## Inferring the mobility exponent from the saturation charge partition

An n-channel hydrogenated amorphous silicon driver transistor has width $W=$ 1000 µm and channel length $L=$ 10 µm. Its insulator capacitance per area $C_i$, threshold voltage $V_T$ and mobility law are to be inferred from terminal measurements. The readings below were made for this exercise and rounded as data are. Voltages are relative to the source, and overlap capacitances have been subtracted.

| Reading | Bias | Value |
|---|---|---|
| total channel capacitance $C_0$ | $V_G=$ 20 V, $V_D=0$ | 2.001 pF |
| source capacitance $C_S$ | $V_G=$ 20 V, $V_D=$ 30 V | 0.814 pF |
| drain capacitance $C_D$ | $V_G=$ 20 V, $V_D=$ 30 V | 0.561 pF |
| steady current $I_1$ | $V_G=V_1=$ 10 V, $V_D=$ 30 V | 27.8 µA |
| steady current $I_2$ | $V_G=V_2=$ 20 V, $V_D=$ 30 V | 166 µA |

Each capacitance has standard uncertainty $\sigma=$ 0.002 pF, and each current has relative standard uncertainty $\varepsilon=$ 0.5 %. The five errors are independent. Voltages and lateral dimensions are taken as free of error.

**Problem.** Find $C_i$, the mobility exponent $g$, $V_T$ and the mobility at a reference overdrive, each with its standard uncertainty. Then find the fractions of the saturation charge assigned to drain and source.

### Model and conventions

The source is at $x=0$ and the drain at $x=L$. With channel potential $V(x)$, define the local overdrive

$$u(x)=V_G-V_T-V(x),\qquad U=u(0)=V_G-V_T .$$

The magnitude of the electron charge per area is $C_iu$. It includes trapped electrons, which stay in equilibrium with the mobile ones. The mobility averaged over this charge follows

$$\mu(u)=\mu_R\left(\frac{u}{V_R}\right)^{g},\qquad m=g+2>0,$$

where the reference overdrive is chosen as $V_R=$ 10 V, so that $\mu_R=\mu(V_R)$. The gradual-channel approximation holds, the current is drift current, and contact drops and gate leakage are absent. Saturation means $V_D\ge U$; the model then sets $u(L)=0$ and keeps the channel length at $L$.

Let $I(x,t)$ be positive when electrons move from source to drain. Since $\partial V/\partial x=-\partial u/\partial x$,

$$I=-WC_i\mu_RV_R^{-g}\,u^{m-1}\frac{\partial u}{\partial x}
=-\frac{WC_i\mu_RV_R^{-g}}{m}\frac{\partial u^m}{\partial x}. \tag{1}$$

### From terminal currents to charges

Conservation of electrons reads $\partial I/\partial x=-WC_i\,\partial u/\partial t$. Multiply it by $x/L$ and integrate over the channel. Integration by parts gives

$$I(L,t)=\bar I-\frac{dQ_D}{dt},\qquad
Q_D=WC_i\int_0^L\frac{x}{L}\,u\,dx,$$

with $\bar I=L^{-1}\int_0^L I\,dx$. The weight $1-x/L$ gives in the same way

$$I(0,t)=\bar I+\frac{dQ_S}{dt},\qquad
Q_S=WC_i\int_0^L\left(1-\frac{x}{L}\right)u\,dx .$$

These are the Ward–Dutton charges, here positive magnitudes. By equation (1), $\bar I$ depends on the values of $u$ at the two ends alone:

$$\bar I=\frac{WC_i\mu_RV_R^{-g}}{mL}\left[u(0)^m-u(L)^m\right].$$

The linear weights therefore remain valid when the mobility is a power of the local overdrive.

Let the gate voltage pass the same value once at rate $+a$ and once at rate $-a$, slowly enough that $u$ keeps its steady profile. Then $\bar I$ is equal in both passes and cancels from the half-differences:

$$C_D=\frac{dQ_D}{dV_G}=\frac{I_\downarrow(L)-I_\uparrow(L)}{2a},\qquad
C_S=\frac{dQ_S}{dV_G}=\frac{I_\uparrow(0)-I_\downarrow(0)}{2a}.$$

The arrows mark the rising and falling ramps. At $V_D=0$ the channel is uniform, and the sum of the two capacitances is $C_0=WLC_i$.

### Saturation charge and its partition

In the steady state $I$ does not depend on $x$, so equation (1) makes $u^m$ linear in $x$. With $u(0)=U$ and $u(L)=0$,

$$u(x)=U\left(1-\frac{x}{L}\right)^{1/m}.$$

Put $\xi=x/L$. The total charge is

$$Q=WLC_iU\int_0^1(1-\xi)^{1/m}d\xi=WLC_iU\,\frac{m}{m+1}.$$

For the drain charge, the substitution $\eta=1-\xi$ gives

$$Q_D=WLC_iU\int_0^1(1-\eta)\eta^{1/m}d\eta
=WLC_iU\left(\frac{m}{m+1}-\frac{m}{2m+1}\right)
=WLC_iU\,\frac{m^2}{(m+1)(2m+1)} .$$

Division by $Q$, and subtraction from one, yield

$$\frac{Q_D}{Q}=\frac{m}{2m+1},\qquad \frac{Q_S}{Q}=\frac{m+1}{2m+1}. \tag{2}$$

For $g=0$ the total is $\frac23WLC_iU$, and the drain and source fractions are $\frac25$ and $\frac35$.

All these charges are proportional to $U$, and $dU/dV_G=1$. The capacitances consequently obey two relations that contain neither $V_T$ nor the mobility prefactor:

$$\frac{C_S+C_D}{C_0}=\frac{m}{m+1},\qquad \frac{C_D}{C_S}=\frac{m}{m+1}. \tag{3}$$

### Inferring the exponent

Write $N=C_S+C_D$ and $D=C_0-N$. The first relation in (3) gives

$$m=\frac{N}{D}.$$

To first order in the errors,

$$\delta m=\frac{C_0(\delta C_S+\delta C_D)-N\,\delta C_0}{D^2},\qquad
\sigma_m=\frac{\sigma}{D^2}\sqrt{2C_0^2+N^2}. \tag{4}$$

The readings give $m=$ 2.196 ± 0.016, hence $g=$ 0.196 ± 0.016. The exponent lies more than ten standard uncertainties above zero, so within this model the data exclude a constant mobility at that level.

The second relation supplies another estimate,

$$m'=\frac{C_D}{C_S-C_D},\qquad
\sigma_{m'}=\frac{\sigma\sqrt{C_S^2+C_D^2}}{(C_S-C_D)^2},$$

which equals 2.217 ± 0.031. For readings that satisfy (3), the two uncertainties become

$$\sigma_m=\frac{\sigma}{C_0}(m+1)\sqrt{2(m+1)^2+m^2},$$

$$\sigma_{m'}=\frac{\sigma}{C_0}(m+1)\frac{2m+1}{m}\sqrt{(m+1)^2+m^2}.$$

Because $(2m+1)/m>2$, the square of the second exceeds that of the first for every $m>0$. The estimate $m=N/D$ is therefore the one carried forward.

The two estimates share data, so their agreement is judged by a single combination that vanishes in the model:

$$T=C_0C_D-C_S(C_S+C_D),$$

$$\sigma_T=\sigma\sqrt{C_D^2+(C_0-C_S)^2+(2C_S+C_D)^2}.$$

Here $T=$ 0.0033 pF² and $\sigma_T=$ 0.0051 pF². The magnitude of $T$ is below one standard uncertainty, so the readings are consistent with the predicted partition.

### Inferring threshold and mobility

In saturation the steady current is

$$I=\frac{WC_i\mu_RV_R^2}{mL}\left(\frac{U}{V_R}\right)^m. \tag{5}$$

Let $U_1=V_1-V_T$, $U_2=V_2-V_T$ and $\Delta V=V_2-V_1$. The ratio of the two currents gives

$$\rho=\frac{U_2}{U_1}=\left(\frac{I_2}{I_1}\right)^{1/m},\qquad
U_1=\frac{\Delta V}{\rho-1},\qquad V_T=V_1-\frac{\Delta V}{\rho-1}.$$

Let $e_1=\delta I_1/I_1$ and $e_2=\delta I_2/I_2$. Differentiation of $\ln\rho=m^{-1}\ln(I_2/I_1)$ gives

$$\delta\rho=\frac{\rho}{m}\left(e_2-e_1-\ln\rho\,\delta m\right).$$

The threshold error follows as

$$\delta V_T=B\left(e_2-e_1-\ln\rho\,\delta m\right),\qquad B=\frac{U_1U_2}{m\,\Delta V},$$

$$\sigma_{V_T}=B\sqrt{2\varepsilon^2+(\ln\rho)^2\sigma_m^2}.$$

The result is $V_T=$ 2.04 ± 0.10 V. The current errors contribute 0.046 V and the exponent error 0.085 V, combined in quadrature; the exponent makes the larger contribution. The inferred overdrive at $V_2$ is $U_2=$ 17.96 V. It is below $V_D$, which confirms the saturation condition for both gate voltages.

Since $WC_i=C_0/L$, equation (5) solved for the reference mobility reads

$$\mu_R=\frac{mL^2I_2}{C_0V_R^2}\left(\frac{V_R}{U_2}\right)^m .$$

The exponent enters here directly and through $U_2$. With $k=1/(\rho-1)$ and $\delta U_2=-\delta V_T$, logarithmic differentiation gives

$$\frac{\delta\mu_R}{\mu_R}=(1+k)e_2-ke_1-\frac{\delta C_0}{C_0}+A\,\delta m,$$

$$A=\frac1m-\ln\frac{U_2}{V_R}-k\ln\rho .$$

The errors $\delta C_0$ and $\delta m$ are correlated, so (4) must be inserted before squaring:

$$\left(\frac{\sigma_{\mu_R}}{\mu_R}\right)^2=
\varepsilon^2\left[(1+k)^2+k^2\right]
+\sigma^2\left[\left(\frac1{C_0}+\frac{AN}{D^2}\right)^2
+2\left(\frac{AC_0}{D^2}\right)^2\right].$$

### Results

| Quantity | Inferred value | Standard uncertainty |
|---|---|---|
| $C_i=C_0/(WL)$ | 20.01 nF/cm² | 0.02 nF/cm² |
| $g$ | 0.196 | 0.016 |
| $V_T$ | 2.04 V | 0.10 V |
| $\mu_R$ | 0.503 cm²/(V s) | 0.008 cm²/(V s) |
| drain fraction $f_D=m/(2m+1)$ | 0.4073 | 0.0006 |
| source fraction $1-f_D$ | 0.5927 | 0.0006 |

The uncertainty of the fractions follows from

$$\frac{df_D}{dm}=\frac1{(2m+1)^2},\qquad
\sigma_{f_D}=\frac{\sigma_m}{(2m+1)^2}.$$

An error in the exponent is thus reduced by the factor $(2m+1)^2=$ 29.1 when the partition is predicted. Conversely, an error in a measured fraction is enlarged by the same factor when the exponent is inferred from that fraction. The departure from the constant-mobility value shows the same weak dependence:

$$f_D-\frac25=\frac{g}{5(2g+5)} .$$

For the inferred exponent this shift is 0.0073, moved from the source's share to the drain's.

The capacitance ratios $(C_S+C_D)/C_0$ and $C_D/(C_S+C_D)=f_D$ are plotted against $g$ for the saturated transistor, with $C_0$ taken at $V_D=0$; neither depends on $V_T$ or $\mu_R$. The first rises more steeply than the drain fraction throughout the range shown, including at the inferred exponent $g=$ 0.196, marked by the vertical line.

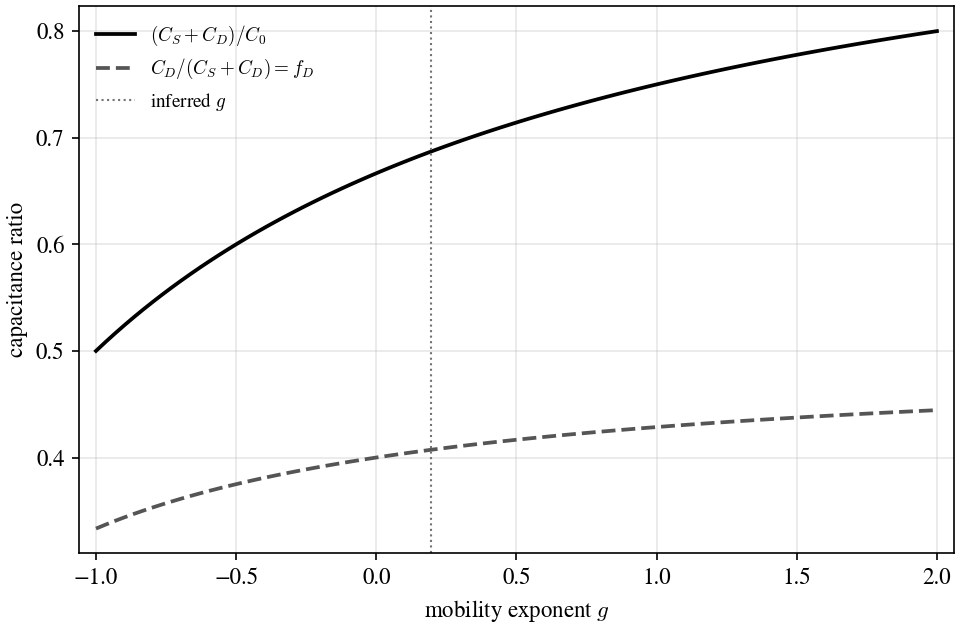

